## Margin comments on the chirp of an all-pass ring modulator

**Conventions.** Fields vary as $e^{i\omega t}$, with $\omega$ the laser angular frequency. The resonance lies at $\omega_0$, and $D=\omega_0-\omega$. The rates $\gamma_i$ (internal loss) and $\gamma_e$ (coupling to the bus waveguide) are positive and belong to the *amplitude* in the ring, so the stored energy decays at $2(\gamma_i+\gamma_e)$. Two abbreviations save writing:

$$s=\gamma_i+\gamma_e,\qquad m=\gamma_i-\gamma_e .$$

The ring is undercoupled for $m>0$, critically coupled for $m=0$ and overcoupled for $m<0$. The transmitted field is $t=\sqrt P\,e^{i\varphi}$ times the incident one. The voltage moves $\omega_0$ and leaves both rates fixed.

---

### Comment 1. Where the transmission comes from

**Problem.** A lossless coupler passes the amplitude fraction $r$ straight through and crosses over $i\kappa$, with $r^2+\kappa^2=1$. One round trip multiplies the ring field by $a\,e^{ix}$, where $x=DT$ and $T$ is the round-trip time. Find $t$, and its limit for small $\gamma_iT$, $\gamma_eT$ and $DT$.

**Solution.** First the sign of $x$. With $e^{i\omega t}$, propagation over one round trip gives the phase factor $e^{-i\omega T}$, up to a constant that makes it 1 at resonance. What remains is $e^{-i(\omega-\omega_0)T}=e^{iDT}$.

For unit input let $u$ be the ring field just behind the coupler. The field that returns to the coupler is $a e^{ix}u$, so

$$u=i\kappa+r a e^{ix}u,\qquad t=r+i\kappa\,a e^{ix}u .$$

The first equation gives $u=i\kappa/(1-rae^{ix})$. Inserted in the second, with $\kappa^2=1-r^2$, it yields

$$t=\frac{r-a e^{ix}}{1-r a e^{ix}} .$$

The amplitude left after one round trip defines the rates: $a=e^{-\gamma_iT}$ and $r=e^{-\gamma_eT}$. To first order in $T$ the numerator is $(\gamma_i-\gamma_e-iD)T$ and the denominator $(\gamma_i+\gamma_e-iD)T$. The factor $T$ cancels:

$$t=\frac{m-iD}{s-iD},\qquad P=\frac{D^2+m^2}{D^2+s^2}.$$

Exchanging $\gamma_i$ and $\gamma_e$ turns $m$ into $-m$ and leaves $P$ unchanged. The power curve therefore cannot tell an undercoupled ring from its overcoupled partner. The phase can, and so can the chirp.

---

### Comment 2. The step from phase to chirp parameter

**Problem.** Define the chirp parameter by the instantaneous frequency shift $\delta\omega(t)=\dot\varphi=\dfrac{\alpha}{2P}\dot P$. Show that for slow modulation

$$\alpha=2P\frac{d\varphi}{dP}=\frac{D^2+\gamma_e^2-\gamma_i^2}{2\gamma_iD}.$$

**Solution.** Slow means here that $t$ follows its stationary value at the momentary $D(t)$. Then $\dot\varphi=\varphi'\dot D$ and $\dot P=P'\dot D$, with primes for $d/dD$. The speed $\dot D$ cancels in the ratio, which leaves $\alpha=2P\varphi'/P'$ wherever $P\neq0$ and $P'\neq0$.

The logarithm separates the two parts, since $\ln t=\tfrac12\ln P+i\varphi$:

$$\frac{t'}{t}=\frac{P'}{2P}+i\varphi'\quad\Longrightarrow\quad \alpha=\frac{\operatorname{Im}(t'/t)}{\operatorname{Re}(t'/t)} .$$

Differentiating $\ln(m-iD)-\ln(s-iD)$ gives

$$\frac{t'}{t}=\frac{-i}{m-iD}+\frac{i}{s-iD}=\frac{-i(s-m)}{(m-iD)(s-iD)} .$$

Multiply numerator and denominator by the conjugate of the denominator. The new denominator is real and positive, and the numerator contains

$$-i(m+iD)(s+iD)=D(m+s)+i\,(D^2-ms).$$

The common factor $s-m=2\gamma_e$ drops out of the ratio. Hence

$$\alpha=\frac{D^2-ms}{D(m+s)},\qquad ms=\gamma_i^2-\gamma_e^2,\quad m+s=2\gamma_i,$$

which is the stated formula. The separate parts are also useful:

$$P'=\frac{8\gamma_i\gamma_eD}{(D^2+s^2)^2},\qquad \varphi'=\frac{2\gamma_e(D^2-ms)}{(D^2+m^2)(D^2+s^2)} .$$

**Two conversions.** With energy decay rates $\kappa_i=2\gamma_i$ and $\kappa_e=2\gamma_e$ the same quantity reads $\alpha=(4D^2+\kappa_e^2-\kappa_i^2)/(4\kappa_iD)$. With fields varying as $e^{-i\omega t}$ the transmission is complex conjugated and $\varphi$ changes sign. The frequency shift is then $-\dot\varphi$, so the physical $\alpha$ keeps its value but must be written $-2P\,d\varphi/dP$.

---

### Comment 3. Why zero chirp needs undercoupling

**Problem.** Find all detunings $D\neq0$ with $\alpha=0$, the power transmitted there, and the phase. Then find the smallest $|\alpha|$ of an overcoupled ring.

**Solution.** The numerator vanishes at $D^2=\gamma_i^2-\gamma_e^2$. A real nonzero $D$ requires $\gamma_i>\gamma_e$, and then

$$D=\pm D_0,\qquad D_0=\sqrt{\gamma_i^2-\gamma_e^2}=\sqrt{ms}.$$

Inserting $D^2=ms$ into $P$ gives

$$P(D_0)=\frac{m(s+m)}{s(m+s)}=\frac ms=\frac{\gamma_i-\gamma_e}{\gamma_i+\gamma_e}.$$

The power at resonance is $P(0)=(m/s)^2$, and far from resonance $P\to1$. The zero-chirp power is thus the geometric mean of the two.

Geometry shows why. As $D$ runs over the real numbers, $t$ moves on a circle through $m/s$ and 1 with centre $\gamma_i/s$ and radius $\gamma_e/s$, because

$$t-\frac{\gamma_i}{s}=\frac{\gamma_e}{s}\cdot\frac{-(s+iD)}{s-iD}$$

and the last fraction has modulus 1. Zero chirp with changing power means that $t$ moves along the ray from the origin. The ray is then a tangent to the circle. Tangents from the origin exist with nonzero length if and only if the origin lies outside, that is, for $\gamma_i>\gamma_e$. The squared tangent length is $(\gamma_i^2-\gamma_e^2)/s^2=m/s$, as found above. The right triangle of origin, centre and point of contact gives the phase:

$$\varphi(\pm D_0)=\mp\arcsin\frac{\gamma_e}{\gamma_i}.$$

The sign follows from $\varphi=\arctan(D/s)-\arctan(D/m)$, which is negative for $D>0$ when $0<m<s$.

At critical coupling $\alpha=D/(2\gamma_i)$. It tends to zero for $D\to0$, but there $P\to0$ too, and a field of zero amplitude has no phase.

For overcoupling put $q^2=\gamma_e^2-\gamma_i^2>0$. Then $\alpha=(D^2+q^2)/(2\gamma_iD)$, and from $D^2+q^2\ge2q|D|$

$$|\alpha|\ge\frac{q}{\gamma_i},\qquad\text{with equality at }|D|=q .$$

Which of the three coupling regimes lets a change of detuning bring the chirp through zero? The plot shows $\alpha$ against $D/s$ for $D>0$, with the coupling share $\gamma_e/s$ held at the assumed values 0.3, 1/2 and 0.7. Only the undercoupled curve crosses zero, at $D_0/s=$ 0.632; the critically coupled one falls towards zero only as $D\to0$, and the overcoupled one has its positive minimum at the detuning where its undercoupled partner has zero chirp.

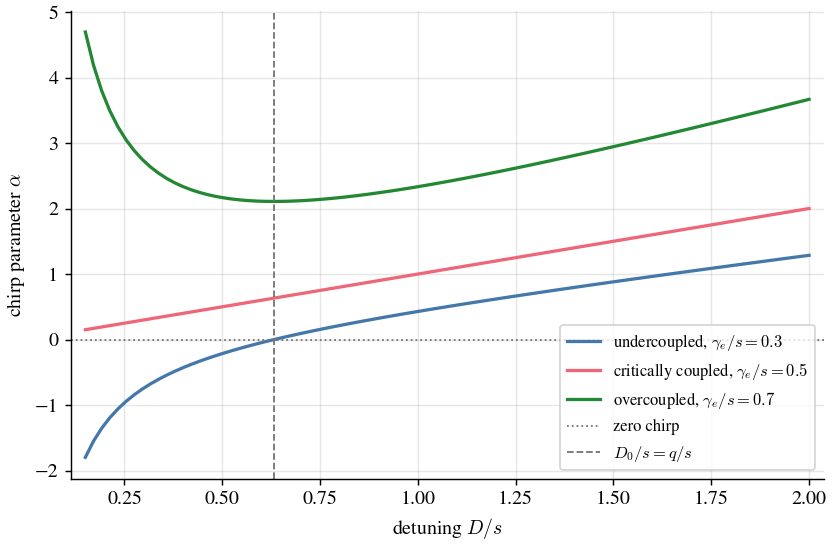

---

### Comment 4. Does the statement survive a full round trip?

**Problem.** Repeat the calculation without assuming that $\gamma_iT$, $\gamma_eT$ and $DT$ are small. Locate the zero of the chirp on $0<x<\pi$ and its first correction.

**Solution.** Write $y_i=\gamma_iT$ and $y_e=\gamma_eT$. The logarithmic derivative of the round-trip formula is

$$\frac{d\ln t}{dx}=\frac{-i\,a(1-r^2)}{W},\qquad W=re^{-ix}+ra^2e^{ix}-a(1+r^2).$$

The ratio of imaginary to real part of $-i/W$ is $\operatorname{Re}W/\operatorname{Im}W$, so

$$\alpha=\frac{a(1+r^2)-r(1+a^2)\cos x}{r(1-a^2)\sin x}.$$

Dividing numerator and denominator by $2ra$, with $a=e^{-y_i}$ and $r=e^{-y_e}$, gives

$$\alpha=\frac{\cosh y_e-\cosh y_i\cos x}{\sinh y_i\,\sin x}.$$

To second order in the small quantities this is the result of Comment 2. The zero lies at

$$\cos x=\frac{\cosh y_e}{\cosh y_i}.$$

For $y_e<y_i$ the right side lies between 0 and 1, and there is one solution on $0<x<\pi$. For $y_e\ge y_i$ the numerator of $\alpha$ is positive on this interval, since $\cos x<1$, and there is none. The need for undercoupling does not depend on the near-resonance limit.

For the correction take logarithms and expand to fourth order:

$$\frac{x^2}{2}+\frac{x^4}{12}=\frac{y_i^2-y_e^2}{2}-\frac{y_i^4-y_e^4}{12}.$$

With $x_0^2=y_i^2-y_e^2$, and $x^4$ replaced by $x_0^4$ at this order,

$$x^2=x_0^2\left(1-\frac{x_0^2+y_i^2+y_e^2}{6}\right)=x_0^2\left(1-\frac{y_i^2}{3}\right),\qquad x=x_0\left(1-\frac{y_i^2}{6}\right).$$

---

### Comment 5. How slow is slow?

**Problem.** Let $\omega_0$ vary by $\delta\cos\Omega t$ about its bias value. Work to first order in $\delta$, near resonance, and find the ratio that replaces $\alpha$ at finite $\Omega$.

**Solution.** Write the stored field as $A(t)e^{i\omega t}$, with $|A|^2$ the energy and $|S|^2$ the incident power. The one-mode equations are

$$\dot A=(iD-s)A+\sqrt{2\gamma_e}\,S,\qquad S_{\rm out}=S-\sqrt{2\gamma_e}\,A .$$

They conserve energy: $d|A|^2/dt=|S|^2-|S_{\rm out}|^2-2\gamma_i|A|^2$. Their stationary solution $A_0=\sqrt{2\gamma_e}\,S/(s-iD)$ returns the $t$ of Comment 1.

The modulation adds $i\delta\cos(\Omega t)A_0$ to the equation for the first-order part $A_1$. Each exponential in the cosine is solved separately:

$$A_1=\frac{i\delta A_0}{2}\left[\frac{e^{i\Omega t}}{s-iD+i\Omega}+\frac{e^{-i\Omega t}}{s-iD-i\Omega}\right].$$

Setting $\Omega=0$ in the two denominators gives the slow response. The relative error this makes in a sideband is $\Omega/|s-iD|$. Since $|s-iD|\ge s$, it is at most $\Omega/s$. Each sideband thus keeps its slow value for $\Omega\ll\gamma_i+\gamma_e$. The chirp parameter is a ratio of sideband combinations, and its own condition follows from the ratio.

The relative change of the output field is $\eta_1=-\sqrt{2\gamma_e}A_1/(tS)$. Its real part is $\delta P/(2P)$ and its imaginary part is $\delta\varphi$. Write each as the real part of a complex amplitude times $e^{i\Omega t}$, and put $\sigma=s+i\Omega$. If $U$ and $V$ are the coefficients of $e^{i\Omega t}$ and $e^{-i\Omega t}$ in $\eta_1$, then

$$U=\frac{-i\gamma_e\delta}{(m-iD)(\sigma-iD)},\qquad V^*=\frac{i\gamma_e\delta}{(m+iD)(\sigma+iD)} .$$

The amplitude of $\delta P/(2P)$ is

$$U+V^*=\frac{2\gamma_e\delta\,D\,(m+\sigma)}{(D^2+m^2)(D^2+\sigma^2)},$$

and that of $\delta\varphi$ is $(U-V^*)/i$. Their ratio is the small-signal chirp parameter

$$\alpha(\Omega)=\frac{D^2-m\sigma}{D(m+\sigma)}=\frac{D^2+\gamma_e^2-\gamma_i^2-i\Omega(\gamma_i-\gamma_e)}{D\,(2\gamma_i+i\Omega)} .$$

At $\Omega=0$ it is the earlier $\alpha$. Subtracting that value gives

$$\alpha(\Omega)-\alpha=\frac{-i\Omega\,(D^2+m^2)}{2\gamma_iD\,(2\gamma_i+i\Omega)},\qquad |\alpha(\Omega)-\alpha|\le\frac{\Omega\,(D^2+m^2)}{4\gamma_i^2|D|} .$$

The slow formula therefore holds, with an error small compared with 1, if $\Omega\ll4\gamma_i^2|D|/(D^2+m^2)$. For $\Omega>0$ and $m\neq0$ the numerator has a nonzero imaginary part, so no detuning removes the phase modulation completely. At the slow zero-chirp point

$$|\alpha(\Omega)|_{D_0}=\sqrt{\frac ms}\;\frac{\Omega}{\sqrt{4\gamma_i^2+\Omega^2}} ,$$

which rises with $\Omega$ from 0 towards $\sqrt{m/s}$. The power modulation there, relative to its slow value, is $|s(m+\sigma)/(ms+\sigma^2)|$.

---

### Comment 6. A thin-film lithium niobate racetrack

**Problem.** A model racetrack stands for a thin-film lithium niobate modulator with loaded quality factor $Q=\omega_0/(2s)=$ 80000 at the resonance wavelength 1550 nm. Assumed model parameters are the coupling share $\gamma_e/s=$ 0.3, a resonance shift of 0.500 GHz per volt, and a round-trip time of 8 ps. Find the bias for zero slow chirp, the phase left by a drive amplitude of 0.1 V, and the chirp at modulation frequencies of 0.100, 1 and 10 GHz.

**Solution.** *Rates.* The quality factor gives $s=\omega_0/(2Q)=$ 7.60 × 10⁹ s⁻¹, or $s/2\pi=$ 1.21 GHz. The shares are $\gamma_i/2\pi=$ 0.846 GHz and $\gamma_e/2\pi=$ 0.363 GHz. The ring is undercoupled, so a zero-chirp bias exists.

*Bias.* The detuning is $D_0/2\pi=$ 0.765 GHz. Starting with the resonance at the laser frequency, the model needs 1.53 V to reach it. The transmitted power fraction there is $m/s=$ 0.400.

With $D=\rho D_0$ the chirp formula becomes $\alpha=\dfrac{D_0}{2\gamma_i}\left(\rho-\dfrac1\rho\right)$. This gives the slow values:

| $D/D_0$ | $P$ | $\alpha$ |
|---|---|---|
| 1/2 | 0.236 | −0.678 |
| 1 | 0.400 | 0 |
| 2 | 0.677 | 0.678 |

The sign change means that on a rising power edge the light shifts down in frequency for a bias closer to resonance, and up for a bias farther out.

*Round-trip correction.* Comment 4 moves the zero by the relative amount $-y_i^2/6=$ −3.02 × 10⁻⁴. The full condition with hyperbolic functions gives −3.01 × 10⁻⁴.

*Phase left by a slow drive.* The drive swings $D$ by $\delta/2\pi=$ 0.0500 GHz to either side. At $D_0$ the expressions of Comment 2 reduce to

$$\frac{P'}{P}=\frac{2\gamma_e}{\gamma_iD_0},\qquad \varphi'=0,\qquad \varphi''=\frac{\gamma_e}{\gamma_i^2D_0}.$$

The relative power amplitude is therefore $2\gamma_e\delta/(\gamma_iD_0)=$ 0.0561. The phase changes in second order, by $\tfrac12\varphi''\delta^2=$ 8.28 × 10⁻⁴ rad at the ends of the swing.

Now exchange $\gamma_i$ and $\gamma_e$. The overcoupled partner has the same $P(D)$ and the same power modulation, but at this detuning its chirp parameter is 2.11, the smallest magnitude it can reach for $D>0$. Its phase amplitude is first order in the drive, $\tfrac12\alpha$ times the relative power amplitude, or 0.0591 rad.

*Higher speed.* At the bias $D_0$ of the undercoupled ring, Comment 5 gives:

| $\Omega/2\pi$ (GHz) | $\lvert\alpha(\Omega)\rvert$ | power modulation relative to slow |
|---|---|---|
| 0.100 | 0.0373 | 1.00 |
| 1 | 0.322 | 0.902 |
| 10 | 0.624 | 0.122 |

The ceiling of $|\alpha(\Omega)|$ at this bias is $\sqrt{m/s}=$ 0.632. By the formula for $|\alpha(\Omega)|$ at $D_0$, the chirp parameter is small at this bias if $\Omega\ll2\gamma_i$. All values in this comment belong to the model with its assumed parameters.